# The Fermi-level polynomial for the vacancy concentration in silicon

## 1. Premises and conventions

A vacancy carries a charge $qe$, where $e$ is the positive elementary charge and $q$ is taken to run over the integers from $-2$ to $+2$. The concentration in charge state $q$ is $C_q$, and the total is $C=\sum_q C_q$. Electron energies are measured from the valence-band edge, so the conduction-band edge lies at the gap energy $E_g$. Boltzmann's constant is $k$.

The derivation rests on five premises.

1. **Equilibrium.** The crystal is uniform, at fixed temperature $T$ and pressure. It exchanges atoms with its surface, which fixes the chemical potential of silicon. The vacancies exchange electrons with the bands, whose chemical potential is the Fermi level $E_F$.
2. **Independent sites.** Each lattice site holds either an atom or a vacancy. A vacancy of charge $q$ has $g_q$ equivalent states of spin and orientation. Vacancies interact neither with each other nor with donors, so $C$ counts unpaired vacancies.
3. **Rigid energies.** Doping moves $E_F$ but leaves the bands and the internal free energies of the vacancy unchanged.
4. **Dilution.** The total $C$ is much smaller than the site density $C_s$.
5. **Parabolic bands.** Electrons and holes occupy parabolic bands, with effective densities of states $N_c$ and $N_v$, according to Fermi–Dirac statistics.

## 2. The cost of one charged vacancy

Let $G_q$ be the free energy needed to form one vacancy at a specified site, in a specified one of its $g_q$ states. The removed atom goes to the surface, and the electrons given up or taken in are counted at the energy zero. Thus $G_q$ contains the vibrational entropy, but neither the degeneracy nor the entropy of placement.

> **Predict.** Does raising the Fermi level make a negative vacancy cheaper or dearer?

Forming the charge $q$ hands $q$ electrons to the bands, and each adds $E_F$ to their free energy. For negative $q$ the electrons are withdrawn and the contribution changes sign. The formation free energy is therefore

$$G_q^{f}=G_q+qE_F. \tag{1}$$

Raising $E_F$ makes negative vacancies cheaper and positive vacancies dearer.

## 3. From cost to concentration

Place $N_q$ vacancies of each charge on $N$ sites, and write $N_V=\sum_q N_q$. Choosing the sites and then the internal state of each vacancy gives

$$W=\frac{N!}{(N-N_V)!\,\prod_q N_q!}\;\prod_q g_q^{N_q}$$

arrangements. At fixed chemical potentials, equilibrium minimises

$$\Phi=\sum_q N_q\,(G_q+qE_F)-kT\ln W .$$

> **Predict.** By what factor does $W$ change when one more vacancy of charge $q$ is added?

The new vacancy has $N-N_V$ sites and $g_q$ states to choose from, and it is indistinguishable from the others of its kind. The factor is $g_q(N-N_V)/(N_q+1)$. For large numbers, Stirling's formula $\ln M!\simeq M\ln M-M$ gives the corresponding derivative, and the condition for a stationary point is

$$\frac{\partial\Phi}{\partial N_q}=G_q+qE_F-kT\ln\frac{g_q\,(N-N_V)}{N_q}=0 .$$

This point is a minimum, because $\Phi$ consists of linear terms and convex terms of the form $M\ln M$. Solving for $N_q$ and dividing by the volume gives

$$C_q=(C_s-C)\,g_q\exp\!\left(-\frac{G_q+qE_F}{kT}\right). \tag{2}$$

> **Predict.** When doping creates many negative vacancies, is the neutral population depleted?

For $q=0$ the Fermi level drops out of the exponent. It remains in the factor $C_s-C=C_s(1-C/C_s)$, which premise 4 replaces by $C_s$. Hence

$$C_0=C_s\,g_0\,e^{-G_0/kT} \tag{3}$$

is independent of doping. Charged vacancies are added to a fixed neutral population, with the surface supplying the extra vacancies. Dividing (2) by its neutral case gives

$$\frac{C_q}{C_0}=\frac{g_q}{g_0}\exp\!\left(-\frac{G_q-G_0+qE_F}{kT}\right). \tag{4}$$

## 4. The intrinsic reference

Let $E_i$ be the Fermi level at which the electron and hole densities are equal, and call their common value $n_i$. Define

$$x=\frac{E_F-E_i}{kT},\qquad u=e^{x}.$$

> **Predict.** Substitute $E_F=E_i+kTx$ in (4). Which power of $u$ belongs to charge $q$?

The exponential splits into a part independent of doping and the factor $e^{-qx}=u^{-q}$:

$$\frac{C_q}{C_0}=A_q\,u^{-q},\qquad A_q=\frac{g_q}{g_0}\exp\!\left(-\frac{G_q-G_0+qE_i}{kT}\right). \tag{5}$$

Setting $u=1$ shows that $A_q$ is the ratio of charge $q$ to neutral in intrinsic material, degeneracies included, and that $A_0=1$. Summing over the charges gives the **Fermi-level polynomial**, a finite sum of positive and negative powers of $u$:

$$\boxed{\,C=C_0\,S,\qquad S=\sum_q A_q\,u^{-q}\,} \tag{6}$$

The coefficients follow from the transition levels. The level $\varepsilon_{q/q-1}$ is defined as the Fermi level at which (1) has the same value for $q$ and $q-1$, so that $\varepsilon_{q/q-1}=G_{q-1}-G_q$. Adding these differences outward from the neutral state turns (5) into

$$A_{-1}=\frac{g_{-1}}{g_0}\,e^{(E_i-\varepsilon_{0/-1})/kT},\qquad A_{-2}=\frac{g_{-2}}{g_0}\,e^{(2E_i-\varepsilon_{0/-1}-\varepsilon_{-1/-2})/kT},$$

$$A_{+1}=\frac{g_{+1}}{g_0}\,e^{(\varepsilon_{+1/0}-E_i)/kT},\qquad A_{+2}=\frac{g_{+2}}{g_0}\,e^{(\varepsilon_{+1/0}+\varepsilon_{+2/+1}-2E_i)/kT}. \tag{7}$$

## 5. From the Fermi level to the electron density

With $\eta=(E_F-E_g)/kT$, premise 5 gives the electron and hole densities

$$n=N_c\,\mathcal F_{1/2}(\eta),\qquad p=N_v\,\mathcal F_{1/2}\!\left(-\eta-\frac{E_g}{kT}\right), \tag{8}$$

where

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^{j}\,dt}{1+e^{t-\eta}} .$$

> **Predict.** In n-type material, is $u$ equal to $n/n_i$, larger or smaller?

Write $n=N_c\,\gamma\,e^{\eta}$, which defines

$$\gamma(\eta)=e^{-\eta}\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{e^{t}+e^{\eta}} .$$

The integrand falls as $\eta$ rises, so $\gamma$ is a decreasing function. It tends to 1 as $\eta\to-\infty$, because $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$. Let the subscript $i$ mark intrinsic values. Since $\eta-\eta_i=x$, the density ratio is $n/n_i=(\gamma/\gamma_i)\,e^x$, or

$$u=\frac{\gamma_i}{\gamma}\,\frac{n}{n_i}. \tag{9}$$

For $n>n_i$ we have $\gamma<\gamma_i$, so $u$ is larger than $n/n_i$. In the nondegenerate limit, $e^{\eta}\ll1$ and $e^{\eta_i}\ll1$, both factors $\gamma$ tend to 1 and (6) becomes

$$\boxed{\,C=C_0\sum_q A_q\left(\frac{n}{n_i}\right)^{-q}\,} \tag{10}$$

Equation (6) with (9) holds under premises 1 to 5. Equation (10) requires nondegenerate electrons in addition.

## 6. Slope and curvature

The fraction of vacancies with charge $q$ is

$$f_q=\frac{C_q}{C}=\frac{A_q\,e^{-qx}}{S}.$$

The fractions are positive and sum to 1, so they define the averages $\langle q\rangle=\sum_q q f_q$ and $\langle q^2\rangle=\sum_q q^2f_q$. At fixed temperature $x$ differs from $E_F/kT$ by a constant, and derivatives with respect to the two are the same.

> **Predict.** A single charge state gives a straight line of slope $-q$ when $\ln C_q$ is plotted against $x$. What slope does the mixture give?

Neither $C_0$ nor $A_q$ depends on $x$, and differentiation brings down a factor $-q$ in each term:

$$\boxed{\,\frac{d\ln C}{dx}=\frac1S\sum_q(-q)\,A_q\,e^{-qx}=-\langle q\rangle\,} \tag{11}$$

> **Predict.** Can this slope decrease as the Fermi level rises?

Differentiate $\ln f_q=\ln A_q-qx-\ln S$ and use (11):

$$\frac{df_q}{dx}=-\bigl(q-\langle q\rangle\bigr)f_q .$$

States more negative than the mean gain weight, and states more positive lose it. Multiplying by $-q$ and summing gives

$$\boxed{\,\frac{d^2\ln C}{dx^2}=\langle q^2\rangle-\langle q\rangle^2=\operatorname{Var}(q)\,} \tag{12}$$

The variance equals $\sum_q f_q\,(q-\langle q\rangle)^2$, which is positive because more than one charge state is populated. Hence **$\ln C$ is strictly convex in $E_F/kT$**. Three consequences follow.

**A single minimum.** The term $q=+2$ dominates $S$ as $x\to-\infty$, and the term $q=-2$ dominates as $x\to+\infty$. The slope of $\ln S$ therefore rises steadily from $-2$ to $+2$ and crosses zero once. The total is smallest where the mean vacancy charge vanishes.

**Two bounds.** A convex function lies above its tangents. Let $C_i=C_0\sum_qA_q$ be the intrinsic total. The tangent at $x=0$ gives a lower bound, and the tangent at the actual $x$, followed back to zero, gives an upper bound:

$$u^{-\langle q\rangle_i}\le\frac{C}{C_i}\le u^{-\langle q\rangle}. \tag{13}$$

**The slope against electron density.** Integration by parts gives $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$, so $d\ln n/dx=\mathcal F_{-1/2}/\mathcal F_{1/2}$. By the chain rule,

$$\frac{d\ln C}{d\ln n}=-\langle q\rangle\,\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)} . \tag{14}$$

In the nondegenerate limit both integrals approach $e^\eta$, and this slope reduces to $-\langle q\rangle$.

## 7. Illustration: arsenic-doped silicon

Take a model of arsenic-doped silicon at 1273 K with a free-electron density of 3 × 10²⁰ cm⁻³. All parameters in the following table are assumed values for this temperature, so the results are the model's.

| Assumed parameter | Value |
|---|---|
| $E_g$ | 0.70 eV |
| $N_c$ | 2.5 × 10²⁰ cm⁻³ |
| $N_v$ | 1.5 × 10²⁰ cm⁻³ |
| $\varepsilon_{+2/+1}$ | 0.15 eV |
| $\varepsilon_{+1/0}$ | 0.05 eV |
| $\varepsilon_{0/-1}$ | 0.35 eV |
| $\varepsilon_{-1/-2}$ | 0.60 eV |
| $g_0$, $g_{\pm1}$, $g_{\pm2}$ | 1, 2, 1 |
| $G_0$ | 3 eV |

The thermal energy $kT$ is 0.110 eV. Solving $n=p$ with (8) puts $E_i$ at 0.322 eV and gives an intrinsic density of 7.85 × 10¹⁸ cm⁻³, so $n/n_i$ is 38.2.

Solving (8) for the given electron density yields $\eta=$ 0.600. The Fermi level lies above the conduction-band edge, so the condition for (10) is not met and we use (6) with (9). With $\gamma=$ 0.659 and $\gamma_i=$ 0.989, the result is $u=$ 57.4.

> **Predict.** Equation (7) gives $A_{-1}=$ 1.54 and $A_{-2}=$ 0.0610. Which of the two charge states is more abundant in the doped crystal?

The ratio $C_{-2}/C_{-1}=(A_{-2}/A_{-1})\,u$ is 2.27, so the doubly negative state outnumbers the singly negative one despite its smaller coefficient. The full distribution is:

| $q$ | $A_q$ | $C_q/C_0=A_qu^{-q}$ | $f_q$ |
|---|---|---|---|
| $+2$ | 0.0176 | 5.35 × 10⁻⁶ | 1.84 × 10⁻⁸ |
| $+1$ | 0.168 | 0.00293 | 1.01 × 10⁻⁵ |
| $0$ | 1 | 1 | 0.00345 |
| $-1$ | 1.54 | 88.5 | 0.305 |
| $-2$ | 0.0610 | 201 | 0.691 |

The total $C/C_0$ is 290, against 2.79 in intrinsic material. Equation (3) gives a neutral site fraction of 1.33 × 10⁻¹², so $C/C_s$ is 3.85 × 10⁻¹⁰ and premise 4 is satisfied. Inserting $n/n_i$ in place of $u$, as in (10), would give 149 for $C/C_0$, too small by a factor of 1.95.

The mean charge moves from −0.524 in intrinsic material to −1.69 in the doped crystal. By (11) and (12), $\ln C$ there has a slope of 1.69 and a curvature of 0.222 with respect to $E_F/kT$. By (14) its slope against $\ln n$ is 2.38, so with degenerate electrons the total grows locally faster than $n^2$.

The total $C/C_0$ bends upward as first the singly and then the doubly negative vacancy takes over, while each charge state alone gives a straight line of slope $-q$ on the logarithmic plot against $x$. The curves use the assumed parameters at 1273 K, with intrinsic material at $x=0$ and the doped crystal marked at $x=$ 4.05. To the left of its single minimum the total rises again because of the positive states, which are included in the sum but not drawn separately.

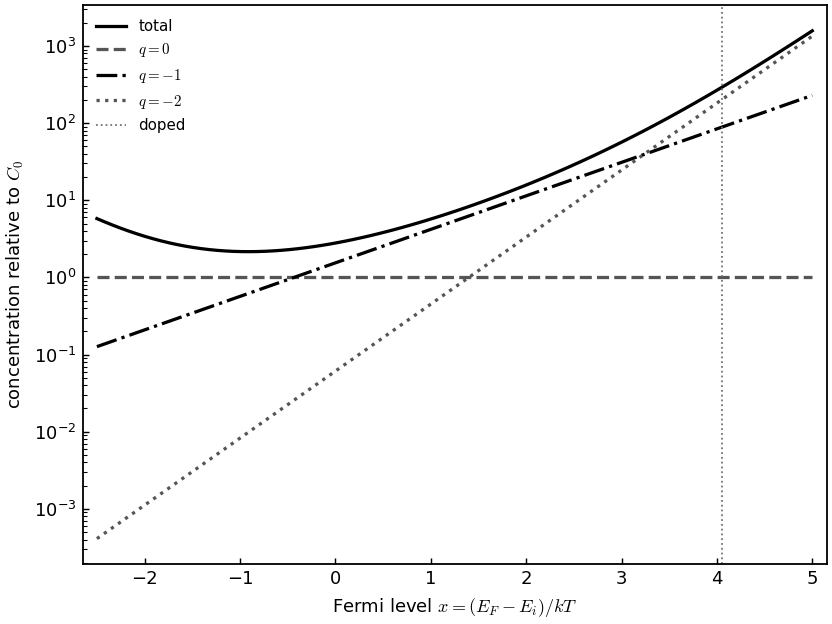

The bounds (13) confine $C/C_i$ between 8.35 and 930. Within that interval, the polynomial shows that the doping raises the model's equilibrium vacancy concentration by a factor of **104** over its intrinsic value.